# How do free path and maximum impact parameter scale in a random target?

**Question.** I am writing a binary-collision calculation for 50 keV As⁺ in SiO₂, treated as a random target. With one collision per free path $L$ and total atomic density $N$, I use

$$N L\,\pi p_{\max}^2=1,\qquad p=p_{\max}\sqrt R,$$

with $R$ uniform on $(0,1)$. Choosing $L=N^{-1/3}$ gives $p_{\max}=N^{-1/3}/\sqrt\pi$. What does the choice of $L$ change, and what does it leave alone? Where are the crossovers if I make $L$, $N$ or the ion energy much larger or smaller?

## Answer

**The choice of $L$ leaves the mean rate of every collision with $p<p_{\max}$ unchanged. It changes which soft collisions are omitted and how regularly the retained ones occur.** For the model oxide below, $L=N^{-1/3}$ gives $L=$ 0.247 nm and $p_{\max}=$ 0.140 nm.

### Dimensional analysis and the rule

The lengths are $N^{-1/3}$, $L$ and $p_{\max}$. They form two dimensionless groups,

$$\lambda=LN^{1/3},\qquad \beta=p_{\max}N^{1/3}.$$

Dimensional analysis permits any relation between them. Counting atoms fixes it: a cylinder of length $L$ and radius $p_{\max}$ contains $NL\pi p_{\max}^2$ atoms on average. Setting this mean to one gives

$$\pi\lambda\beta^2=1,\qquad \beta=(\pi\lambda)^{-1/2}.$$

An atom placed uniformly over the cylinder's cross-section has $P(p<b)=b^2/p_{\max}^2$. Equating this probability to $R$ gives $p=p_{\max}\sqrt R$, with mean $2p_{\max}/3$.

The relation is a pure power law, so its large- and small-$\lambda$ forms need no corrections. The cylinder's shape does change:

$$\frac{L}{p_{\max}}=\sqrt\pi\,\lambda^{3/2}.$$

It is long and thin for $\lambda\gg\pi^{-1/3}$, and short and wide for $\lambda\ll\pi^{-1/3}$. The crossover $L=p_{\max}$ lies at $\lambda=$ 0.683. Near $\lambda=1+\delta$, the radius is $\beta=\pi^{-1/2}(1-\delta/2+\dots)$.

### What does not depend on the free path

For $b\le p_{\max}$, the mean number of collisions with $p<b$ per unit path is

$$\frac1L\frac{b^2}{p_{\max}^2}=N\pi b^2.$$

$L$ has cancelled. In a compound, choose the target species after drawing $p$, with probability equal to its atomic fraction $c_j$. Its rate is then $c_jN\pi b^2=N_j\pi b^2$, as its partial density $N_j$ requires.

This is why SiO₂ needs the *total* atomic density. Inserting the density of formula units would replace $N$ by $N/3$. With $L=N^{-1/3}$, both $L$ and $p_{\max}$ would grow by $3^{1/3}$, and the rate at fixed $b$ would fall by a factor of 3.

### Few paths and many paths: the fluctuations

Take $n=s/L$ free paths, with $n$ an integer, and let $q=b^2/p_{\max}^2$. The number of collisions closer than $b$ is binomial, so

$$\frac{\text{variance}}{\text{mean}}=1-q.$$

A Poisson target has the ratio 1. Thus hard collisions, $q\ll1$, approach Poisson statistics with leading correction $-q$. At $q=1$ the count is fixed. The halfway point, $q=1/2$, lies at $b=p_{\max}/\sqrt2$.

The probability of avoiding all collisions closer than $b$ is

$$(1-q)^n=\exp\!\left[-N\pi b^2s\left(1+\frac q2+\dots\right)\right].$$

The closest collision among $n$ draws has mean impact parameter

$$\langle p_{\min}\rangle=p_{\max}\int_0^1(1-u^2)^n\,du
=\frac{1}{2\sqrt{Ns}}\left(1-\frac{3}{8n}+\dots\right).$$

The leading term is the Poisson result $\int_0^\infty e^{-\pi Nsb^2}db$ and contains no $L$. At the other end, $n=1$, the rule gives $2p_{\max}/3$, which is 0.752 of the Poisson value. For 100 paths of length $N^{-1/3}$ in the model oxide, $\langle p_{\min}\rangle$ is 0.0123 nm.

If Poisson fluctuations are required, draw each free path from an exponential distribution of mean $L$ and keep the same independent law for $p$. By the thinning theorem for Poisson processes, the counts with $p<b\le p_{\max}$ are then Poisson with mean $N\pi b^2s$.

### A model for the omitted soft collisions

The geometrical rule contains no ion energy. Energy enters when we ask what lies outside $p_{\max}$. I use a model oxide with an assumed mass density of 2.2 g/cm³, which gives $N=$ 6.62 × 10²² cm⁻³. The ion–atom potential is assumed to be

$$V(r)=\frac{C}{r}e^{-r/a},\qquad C=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},$$

with an assumed common screening length $a=$ 0.025 nm. Here $Z_1=$ 33 for As, and $Z_2=$ 14 for Si or 8 for O. The ion's net charge receives no separate long-range term.

Let $M_1$ and $M_2$ be the ion and target masses, $E$ the ion energy and $v$ its speed. The target atom is initially at rest and free, the motion is nonrelativistic, and the deflection is small. Integrating the transverse force along a straight line gives the momentum transfer $2CK_1(p/a)/(av)$, where $K_\nu$ is a modified Bessel function. Therefore

$$T(p)=T_0K_1^2(p/a),\qquad
T_0=\frac{M_1C^2}{M_2Ea^2}.$$

The centre-of-mass deflection angle is

$$\theta=\frac da K_1(p/a),\qquad
d=\frac{C(M_1+M_2)}{M_2E}.$$

At $p_{\max}$ for $L=N^{-1/3}$, the angle for Si is 0.00416 rad.

Define $x=p_{\max}/a$. For one target species, the mean energy transfer omitted per free path is

$$\omega=NL\int_{p_{\max}}^\infty T(p)\,2\pi p\,dp
=\frac{2T_0}{x^2}J(x),$$

$$J(x)=\int_x^\infty uK_1^2(u)\,du
=\frac{x^2}{2}\left[K_0(x)K_2(x)-K_1^2(x)\right].$$

For the oxide, $T_0$ is replaced by its average over the atomic fractions, $1/3$ Si and $2/3$ O. The omitted energy per unit path is $\omega/L=2\pi Na^2T_0J(x)$.

### Short and long free paths

Since $x=(\pi NLa^2)^{-1/2}$, the crossover $x=1$ lies at

$$L_*=\frac1{\pi Na^2},$$

which is 7.70 nm here.

**Short paths, $L\ll L_*$.** The cylinder reaches far into the screened tail, and

$$J(x)=\frac\pi4e^{-2x}\left(1+\frac{3}{4x}+\dots\right).$$

To leading order, $\omega=T(p_{\max})/x$. Shortening $L$ suppresses the omission exponentially in $L^{-1/2}$, while the number of collisions to calculate grows as $1/L$.

**Long paths, $L\gg L_*$.** The integral has the Coulomb form

$$J(x)=\ln\frac2x-\gamma_{\rm E}-\frac12+\dots,$$

where $\gamma_{\rm E}$ is Euler's constant. The omitted energy per unit path then grows as $\tfrac12\ln L$. This form also needs small deflections, $d\ll p_{\max}\ll a$. In the present setting $d$ is 0.0488 nm for Si and 0.0432 nm for O. Both exceed $a$, so this logarithmic regime is absent at 50 keV.

For the model oxide, the results around the usual choice in your question are:

| $L$ | $p_{\max}$ (nm) | $T(p_{\max})$ for Si (eV) | Omitted energy per path length (eV/nm) |
|---|---:|---:|---:|
| $N^{-1/3}/2$ | 0.197 | 0.00115 | 8.40 × 10⁻⁴ |
| $N^{-1/3}$ | 0.140 | 0.171 | 0.0881 |
| $2N^{-1/3}$ | 0.0986 | 6.67 | 2.41 |

### Low and high density

At fixed $L$, $p_{\max}\propto N^{-1/2}$. If instead $L=N^{-1/3}$ follows the density, then $p_{\max}\propto N^{-1/3}$ and

$$x=\frac{N^{-1/3}}{\sqrt\pi\,a}.$$

The crossover density is $N_*=\pi^{-3/2}a^{-3}$, or 1.15 × 10⁴ nm⁻³. The setting has $N=$ 66.2 nm⁻³, on the low-density side. There the exponential form of $J$ applies, with relative correction $3/(4x)$. For $N\gg N_*$ the logarithmic form replaces it, provided that $d\ll p_{\max}$.

### Low and high ion energy

At fixed $L$, the omitted energy scales as $1/E$ within the small-deflection model. To turn this into a limit on $L$, suppose every transfer above an assumed cutoff $T_c=$ 1 eV must be retained. The required radius $p_c=ax_c$ satisfies

$$K_1(x_c)=\sqrt{T_c/T_0},\qquad
L_c=\frac1{\pi Na^2x_c^2}.$$

The cylinder rule requires $L\le L_c$. Silicon sets this bound because its $T_0$ is larger than that of oxygen. The crossover $T_0=T_c$ occurs at

$$E_*=\frac{M_1C^2}{M_2a^2T_c},$$

or 1890 MeV for Si in this model.

**Screened regime, $E\ll E_*$.** Put $\ell=\tfrac12\ln(E_*/E)$. The large-argument form of $K_1$ gives

$$x_c=\ell-\frac12\ln\frac{2\ell}{\pi}+\dots.$$

The permitted path therefore changes logarithmically with energy. At 50 keV this two-term form gives $x_c=$ 4.66, and the full equation gives 4.78.

**Coulomb regime, $E\gg E_*$.** For small $x_c$, $K_1(x_c)\simeq1/x_c$. Including the next term,

$$L_c=\frac{1}{\pi Na^2}\left[\frac E{E_*}
+\frac12\ln\frac{4E}{E_*}-\gamma_{\rm E}+\frac12+\dots\right].$$

The permitted path now grows linearly with $E$, as long as the motion remains nonrelativistic and the deflection at $p_c$ is small.

For your energy, $p_c=$ 0.120 nm and $L_c=$ 0.336 nm. Thus $L=N^{-1/3}$ satisfies the assumed cutoff. Keeping that $L$ while lowering the energy brings $T(p_{\max})$ for Si up to $T_c$ at $E=$ 8.57 keV. Below that energy, the same cutoff requires a shorter free path and a correspondingly wider cylinder.

The silicon curve lies below the oxygen curve at every energy shown, so silicon sets the bound on the free path. Plotted is $L_c$ for each species against the ion energy, with the oxide density fixed at 2.2 g/cm³, $a=$ 0.025 nm and $T_c=$ 1 eV. The horizontal line $L=N^{-1/3}$ meets the silicon curve at 8.57 keV; to the left of that point this choice of $L$ is too long for the cutoff.

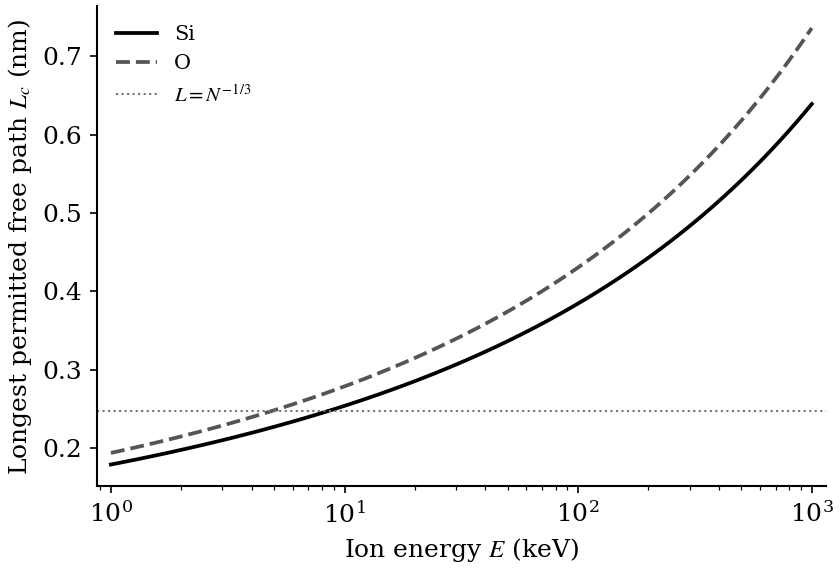

